# Negative binomial yield: the assumption of one defect density per die

If the mean defect count per die is gamma distributed with mean $m=AD$ and shape $\alpha$, the count is negative binomial with variance $m+m^2/\alpha$, and the yield is

$$Y_0=(1+m/\alpha)^{-\alpha},$$

which tends to $e^{-m}$ for large $\alpha$. Here $A$ is the die area and $D$ the mean defect density. The comments below follow one assumption: that the local defect density, although random, has a single value over the whole of a die. The setting is a SiC power device with $m$ = 0.4 and strongly clustered defects, $\alpha$ = 0.5.

### 1. At "the mean defect count per die"

Two different means are in play. Let $\nu(\mathbf x)\ge0$ be the local defect density at the position $\mathbf x$, a random function with expectation $D$ at every point. We take two premises and keep them throughout. For a given $\nu$, the defects fall as a Poisson process. A die works when it holds no defect and fails otherwise.

For a given $\nu$, the count $N$ on a die is then Poisson distributed with mean

$$\Lambda=\int_A\nu(\mathbf x)\,d^2x . \tag{1}$$

This first mean varies from die to die. Its expectation over dies, written $\mathrm E$, is the second mean, $m=\mathrm E[\Lambda]=AD$. Averaging the Poisson generating function over $\Lambda$ gives $G(z)=\mathrm E[z^N]=\mathrm E[e^{-(1-z)\Lambda}]$. The yield is $G(0)$, and the variance follows from the law of total variance:

$$Y=\mathrm E[e^{-\Lambda}],\qquad \operatorname{Var}N=m+\operatorname{Var}\Lambda . \tag{2}$$

### 2. At "the count is negative binomial"

Write $s=m/\alpha$ for the scale of the gamma distribution. Its probability density is

$$f(\Lambda)=\frac{\Lambda^{\alpha-1}e^{-\Lambda/s}}{\Gamma(\alpha)\,s^{\alpha}}, \tag{3}$$

with mean $\alpha s=m$ and variance $\alpha s^2=m^2/\alpha$. Multiplying by the Poisson probability $e^{-\Lambda}\Lambda^n/n!$ and integrating over $\Lambda$ leaves a gamma integral with exponent $\alpha+n-1$ and decay rate $1+1/s$:

$$P(N=n)=\frac{\Gamma(\alpha+n)}{n!\,\Gamma(\alpha)}\,\frac{s^n}{(1+s)^{\alpha+n}},\qquad G(z)=[1+s(1-z)]^{-\alpha}. \tag{4}$$

The term $n=0$ is $Y_0=(1+s)^{-\alpha}$, and (2) gives the variance $m+m^2/\alpha$. At fixed $m$, the product $\alpha\ln(1+m/\alpha)$ tends to $m$ as $\alpha$ grows, which is the Poisson limit.

In the setting, $s$ = 0.80 and $Y_0$ = 0.7454, against $e^{-m}$ = 0.6703. Clustering is thus credited with a gain of 7.50 percentage points of yield at the same mean count.

### 3. At "gamma distributed with shape α": where the assumption enters

We take $\alpha$ to describe the defect density itself, independently of how the wafer is divided into dies: at each point, $\nu(\mathbf x)$ is gamma distributed with mean $D$ and shape $\alpha$. Equation (3), however, is a statement about the integral (1). The step from one to the other is $\Lambda=A\nu$, and this is where uniformity over the die is used. Multiplication by a constant changes the scale of a gamma variable and preserves its shape.

The mean $m=AD$ does not need this step, but the variance does. Let $C(\mathbf x,\mathbf x')$ be the correlation coefficient of the densities at two points, taken to be continuous, so that their covariance is $(D^2/\alpha)\,C$. Let angle brackets denote the average over two points placed independently and uniformly on the die. Integrating the covariance over both points gives

$$\operatorname{Var}N=m+\frac{m^2}{\alpha}\,q,\qquad q=\langle C\rangle\le1 . \tag{5}$$

The variance of (4) is recovered for $q=1$, which forces $C=1$ for every pair of points. Two variables with equal means, equal variances and correlation 1 are equal with probability one. Uniformity is therefore necessary as well as sufficient for $\Lambda$ to inherit the shape $\alpha$.

### 4. Dropping the assumption and keeping the gamma law

To isolate this assumption we need a density that varies within a die and is still gamma distributed at each point. Let $k=2\alpha$ be a positive integer. Take $k$ independent Gaussian random fields $\phi_j$ with mean zero, variance one and a common continuous correlation function $\rho(\mathbf x,\mathbf x')$, and put

$$\nu(\mathbf x)=\frac{D}{k}\sum_{j=1}^{k}\phi_j(\mathbf x)^2 . \tag{6}$$

A sum of $k$ squared standard normal variables is gamma distributed with shape $k/2$ and scale 2. Hence $\nu$ has mean $D$ and shape $\alpha$ at every point, whatever $\rho$ is. The setting has $k=1$, so its density is the square of a single Gaussian field.

By Isserlis' theorem for Gaussian moments, the covariance of $\phi_j^2$ at two points is $2\rho^2$. The covariance of $\nu$ is then $2D^2\rho^2/k=(D^2/\alpha)\rho^2$, so $C=\rho^2$. The uniform die is the case $\rho=1$. We measure the departure from it by two averages,

$$\varepsilon=\langle1-\rho\rangle,\qquad \mu=\langle(1-\rho)^2\rangle,\qquad q=\langle\rho^2\rangle=1-2\varepsilon+\mu . \tag{7}$$

If $1-\rho$ stays below a small number $h$ across the die, then $\varepsilon\le h$ and $\mu\le h^2$. In this sense $\varepsilon$ is of first order, while $\mu$ and $\varepsilon^2$ are of second order.

### 5. One gamma variable becomes a sum of them

Consider the eigenvalue problem on the die,

$$\frac1A\int_A\rho(\mathbf x,\mathbf x')\,u_i(\mathbf x')\,d^2x'=\lambda_i\,u_i(\mathbf x),$$

with the $u_i$ orthonormal under the average over the die. The kernel is continuous, symmetric and positive semidefinite, so Mercer's theorem applies. The eigenvalues can be ordered as $\lambda_0\ge\lambda_1\ge\dots\ge0$, and the traces of the kernel and of its square are

$$\sum_i\lambda_i=1,\qquad\sum_i\lambda_i^2=q . \tag{8}$$

The Karhunen–Loève expansion writes each field as $\phi_j=\sum_i\sqrt{\lambda_i}\,\zeta_{ij}u_i$, with independent standard normal coefficients $\zeta_{ij}$. When this is inserted into (6) and (1), orthonormality removes the cross terms:

$$\Lambda=\sum_i\frac{m\lambda_i}{k}\sum_{j=1}^k\zeta_{ij}^2 .$$

Each mode $i$ contributes an independent gamma variable of shape $\alpha$ and scale $s\lambda_i$. The expectation in (2) factorises into terms of the kind found in comment 2:

$$Y=\prod_i(1+s\lambda_i)^{-\alpha}. \tag{9}$$

The count is now a sum of independent negative binomial counts, and $\lambda_i$ is the share of the mean count carried by mode $i$. For $\rho=1$ the constant function has eigenvalue 1, all other eigenvalues vanish, and (9) returns $Y_0$.

### 6. At "tends to exp(−m)": the sign of the correction

All terms in the expansion of $\prod_i(1+s\lambda_i)$ are nonnegative, and the first two orders sum to $1+s$. Each factor is also at most $e^{s\lambda_i}$. The product therefore lies between $1+s$ and $e^s$, and

$$e^{-m}\le Y\le Y_0 .$$

Within the model (6), variation of the density across a die can reduce the gain credited to clustering, but cannot reverse it.

Applying $\ln(1+y)\ge y-y^2/2$, valid for $y\ge0$, to each factor of (9) and using (8) gives a second upper limit:

$$0\le\ln Y+m\le\frac{m^2q}{2\alpha}.$$

There are thus two routes to the Poisson yield at fixed $m$. For large $\alpha$ the density ceases to fluctuate. For $q\to0$ it fluctuates as strongly as before at each point, but the fluctuations average out over the die.

### 7. Two bounds that need no eigenvalues

For an upper bound on the yield, keep one more order in the expansion of the product. By (8), the coefficient of $s^2$ is $\sum_{i<j}\lambda_i\lambda_j=(1-q)/2$. The omitted terms are nonnegative, so

$$Y\le Y_+=\left[1+s+\tfrac12s^2(1-q)\right]^{-\alpha}. \tag{10}$$

For a lower bound, keep the factor of the largest eigenvalue and replace each of the others by its exponential:

$$\prod_i(1+s\lambda_i)\le(1+s\lambda_0)\,e^{s(1-\lambda_0)} .$$

The logarithm of the right side has the derivative $s/(1+s\lambda_0)-s\le0$ with respect to $\lambda_0$. The inequality therefore survives if $\lambda_0$ is replaced by a smaller nonnegative number. The Rayleigh principle supplies one: the constant trial function gives $\lambda_0\ge\langle\rho\rangle=1-\varepsilon$. Hence

$$Y\ge Y_-=e^{-m\varepsilon}\left[1+s(1-\varepsilon)\right]^{-\alpha}. \tag{11}$$

Neither bound requires $\varepsilon$ to be small.

### 8. The first correction

The two bounds have the same first-order term, which fixes that of $Y$. Define

$$\kappa=\frac{\alpha s^2}{1+s}=\frac{m^2}{\alpha+m}.$$

Dividing (11) by $Y_0$ and using $-\ln(1-y)\ge y$ for $0\le y<1$ gives

$$\ln\frac{Y_-}{Y_0}=-m\varepsilon-\alpha\ln\left(1-\frac{s\varepsilon}{1+s}\right)\ge-m\varepsilon+\frac{m\varepsilon}{1+s}=-\kappa\varepsilon .$$

In (10), equation (7) turns $(1-q)/2$ into $\varepsilon-\mu/2$. Then $\ln(Y_+/Y_0)=-\alpha\ln(1+y)$ with $y=\kappa(\varepsilon-\mu/2)/\alpha$, a number between 0 and $\kappa\varepsilon/\alpha$. With $\ln(1+y)\ge y-y^2/2$ once more, the two bounds combine to

$$\ln\frac{Y}{Y_0}=-\kappa\varepsilon+R,\qquad0\le R\le\frac{\kappa\mu}{2}+\frac{\kappa^2\varepsilon^2}{2\alpha}. \tag{12}$$

The remainder $R$ is of second order. The yield with its first correction is therefore

$$\boxed{\,Y_1=\left(1+\frac m\alpha\right)^{-\alpha}\exp\left(-\frac{m^2}{\alpha+m}\,\varepsilon\right)} \tag{13}$$

The geometry of the die and the form of the correlation enter through the single number $\varepsilon$. Since $R\ge0$, the loss $Y_0-Y_1$ is an upper limit on the loss $Y_0-Y$.

### 9. Why the yield falls at an unchanged mean count

The expression (11) is the probability of zero for the sum of two independent counts. One is negative binomial with shape $\alpha$ and mean $m(1-\varepsilon)$. The other is Poisson with mean $m\varepsilon$. To first order, variation within the die acts on the yield as though a fraction $\varepsilon$ of the defects had been moved from the clustered population into an unclustered background.

The two populations have different costs. An increase of the Poisson mean lowers $\ln Y$ at the rate 1. An increase of the clustered mean lowers it at the rate $-\partial\ln Y_0/\partial m=1/(1+s)$. The reason is that additional clustered defects arrive in proportion to $\Lambda$, and the dies that still work have a low $\Lambda$. From (3),

$$\mathrm E[\Lambda\mid N=0]=\frac{\mathrm E[\Lambda e^{-\Lambda}]}{\mathrm E[e^{-\Lambda}]}=\frac{m}{1+s}.$$

Moving a mean count $m\varepsilon$ from one population to the other costs $m\varepsilon\,[1-1/(1+s)]=\kappa\varepsilon$, in agreement with (13). In the setting a clustered defect costs 0.556 of what an unclustered one costs, and $\kappa$ = 0.178.

### 10. The value of ε for a square die

Take a square die of side $L$. Let the correlation coefficient of the density fall with the distance $r$ as $C=e^{-r/\ell}$, where $\ell$ is the correlation length, so that $\rho=e^{-r/2\ell}$.

In units of $L$, the absolute coordinate differences $a$ and $b$ of two random points have the joint density $4(1-a)(1-b)$ on the unit square. Put $a=t\cos\theta$ and $b=t\sin\theta$, with $t=r/L$. The angle runs from 0 to $\pi/2$ for $t\le1$, and from $\arccos(1/t)$ to $\pi/2-\arccos(1/t)$ for $t>1$. Integration over it gives the density of $t$:

$$w(t)=\begin{cases}2t\,(\pi-4t+t^2),&0\le t\le1,\\[2pt]2t\left(\pi-2-t^2+4\sqrt{t^2-1}-4\arccos\dfrac1t\right),&1<t\le\sqrt2 .\end{cases}$$

Its first two moments are

$$\bar t=\frac{2+\sqrt2+5\ln(1+\sqrt2)}{15},\qquad\overline{t^2}=\frac13,$$

with $\bar t$ = 0.5214. The averages needed in (10), (11) and (13) are

$$\varepsilon=1-\int_0^{\sqrt2}w(t)\,e^{-tL/2\ell}\,dt,\qquad q=\int_0^{\sqrt2}w(t)\,e^{-tL/\ell}\,dt . \tag{14}$$

For $L\ll\ell$, expansion of the exponential gives $\varepsilon\simeq\bar t\,L/2\ell$. Because $1-e^{-y}\le y$, this leading term is also an upper limit on $\varepsilon$ for any $L/\ell$. Together with (12) it gives

$$1-\frac{Y}{Y_0}\le\kappa\varepsilon\le\frac{m^2}{\alpha+m}\,\frac{\bar t\,L}{2\ell}. \tag{15}$$

The last expression is the leading term of the relative loss, which is linear in the ratio of die side to correlation length.

### 11. The size of the correction for the SiC device

The values of $m$ and $\alpha$ do not determine $L/\ell$. We assume a die side of 5 mm and a correlation length of 10 mm. Both are parameters of a model, and the figures that follow belong to that model and are not properties of SiC. The mean density is then $D=m/L^2$ = 1.6 cm$^{-2}$.

Equation (14) gives $\varepsilon$ = 0.121 and $q$ = 0.776, so that $\mu$ = 0.0175. The variance (5) of the count falls from 0.720 to 0.648. The first correction to $\ln Y$ is $-\kappa\varepsilon$, with $\kappa\varepsilon$ = 0.0214, and the remainder in (12) is at most 0.0020.

**The first correction lowers the yield from 0.7454 to 0.7296, by 1.58 percentage points.** The bounds (10) and (11) place the full yield of the model between 0.7301 and 0.7310. The full loss thus lies between 1.44 and 1.53 percentage points, about a fifth of the gain credited to clustering in comment 2.

Equation (9) can also be evaluated directly. Dividing the die into 8 × 8 equal cells, with $\rho$ taken between their centres, turns the eigenvalue problem into that of a matrix. Its largest eigenvalue is 0.881, and its eigenvalues together give a yield of 0.7305, inside the bounds.

The table repeats the calculation for other assumed correlation lengths, with the same $L$, $m$ and $\alpha$. In every row the uniform-die formula gives $Y_0$ = 0.7454.

| $\ell$ (mm) | $\varepsilon$ | $q$ | $Y_1$ | $Y_-$ | $Y_+$ |
|---|---|---|---|---|---|
| 40 | 0.0319 | 0.9374 | 0.7411 | 0.7412 | 0.7412 |
| 20 | 0.0626 | 0.8795 | 0.7371 | 0.7372 | 0.7375 |
| 10 | 0.1205 | 0.7764 | 0.7296 | 0.7301 | 0.7310 |
| 5 | 0.2236 | 0.6119 | 0.7163 | 0.7182 | 0.7209 |

By (15), the relative loss stays within a tolerance $\delta$ if $\ell\ge\kappa\bar tL/2\delta$. For a tolerance of 1 percent, a correlation length of 23.2 mm, or 4.63 die sides, is sufficient.

The correlation length $\ell$ is varied continuously in the plot of $Y_1$, $Y_-$ and $Y_+$, for the exponential correlation with $L$ = 5 mm, $m$ = 0.4 and $\alpha$ = 0.5. For $\ell\gg L$ the three curves merge and approach $Y_0$, while at shorter $\ell$ the two bounds, which enclose the full yield of the model, fall toward the Poisson value $e^{-m}$. Once $\ell$ is well below $L$, the first correction clearly overstates the loss, and $Y_1$ eventually drops below $e^{-m}$, which the full yield cannot do.

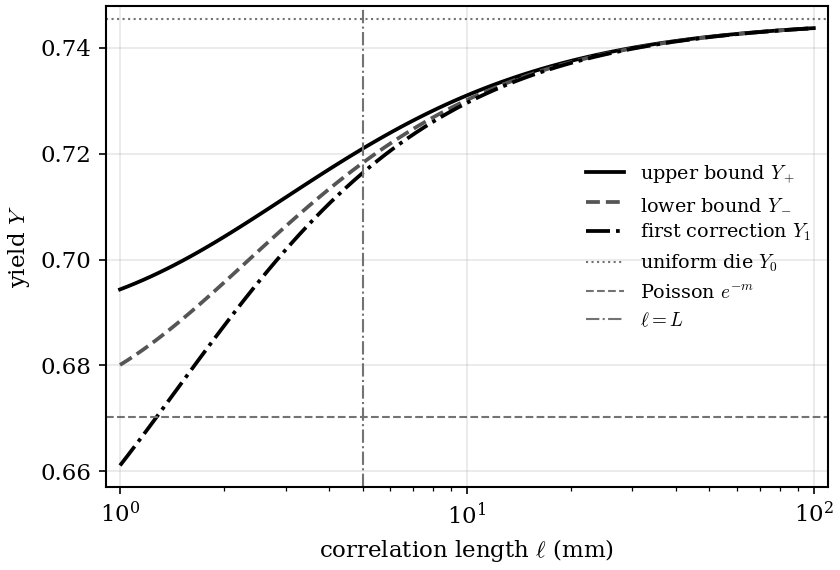

The form of the correlation at short distances matters too. For $C=e^{-r^2/\ell^2}$ we have $1-\rho\le r^2/2\ell^2$, and the second moment of $t$ gives $\varepsilon\le L^2/6\ell^2$. With the same assumed $L$ and $\ell$, the relative loss is then at most 0.74 percent, less than half of that found for the exponential correlation.

### 12. At "variance m + m²/α": a shape matched to the variance recovers part of the correction

The variance (5) is that of a negative binomial count with the shape $\alpha/q$. Using this shape in the yield formula gives

$$Y_v=(1+sq)^{-\alpha/q}.$$

To compare it with (9), write $\ln Y=-\alpha\sum_i\lambda_i\,g(\lambda_i)$, where

$$g(\lambda)=\frac{\ln(1+s\lambda)}{\lambda}=\int_0^s\frac{dy}{1+\lambda y}.$$

The integrand is convex in $\lambda$, and so is $g$. By (8) the $\lambda_i$ are weights that sum to one, and the weighted mean of the $\lambda_i$ themselves is $q$. Jensen's inequality gives $\sum_i\lambda_i\,g(\lambda_i)\ge g(q)$, that is, $Y\le Y_v$.

Putting $q\simeq1-2\varepsilon$ and expanding to first order gives

$$\ln\frac{Y_v}{Y_0}\simeq-\kappa_v\varepsilon,\qquad\kappa_v=2\alpha\left[\ln(1+s)-\frac{s}{1+s}\right].$$

The ratio $\kappa_v/\kappa$ tends to 1 for $s\to0$. In the setting it is 0.806, so the refit recovers that fraction of the first correction. With the assumed $L$ and $\ell$ and the exponential correlation, the refitted shape is 0.644 and $Y_v$ = 0.7326, which is above $Y_+$. A negative binomial distribution is fixed by its mean and variance, so the count in this model is not negative binomial for any shape.

### 13. What the coefficient κ rests on

Equation (13) was derived from the two premises of comment 1 and the field (6), with $2\alpha$ an integer and $\rho$ continuous. The field is a premise in its own right, as a second construction shows. Suppose that, with probability $p$, a die consists of two uniform halves with independent gamma densities of mean $D$ and shape $\alpha$, and that it is uniform otherwise. The distribution at each point is unchanged. Splitting halves the variance of $\Lambda$, so $q=1-p/2$, and the yield is $(1-p)Y_0+p\,(1+s/2)^{-2\alpha}$. The loss is

$$Y_0-Y=2\left[Y_0-(1+s/2)^{-2\alpha}\right](1-q).$$

For the field (6), the first-order loss is $\tfrac12\kappa Y_0\,(1-q)$. Both coefficients of $1-q$ approach $m^2/2\alpha$ for $s\to0$ at fixed $\alpha$. In the setting they differ: 0.0621 for the split die and 0.0663 for the field (6). The gamma law at each point and the variance of the count thus give the same leading loss for the two constructions in the limit $m\to0$ at fixed $\alpha$, but at the $m$ and $\alpha$ of the SiC device they do not suffice to determine the yield.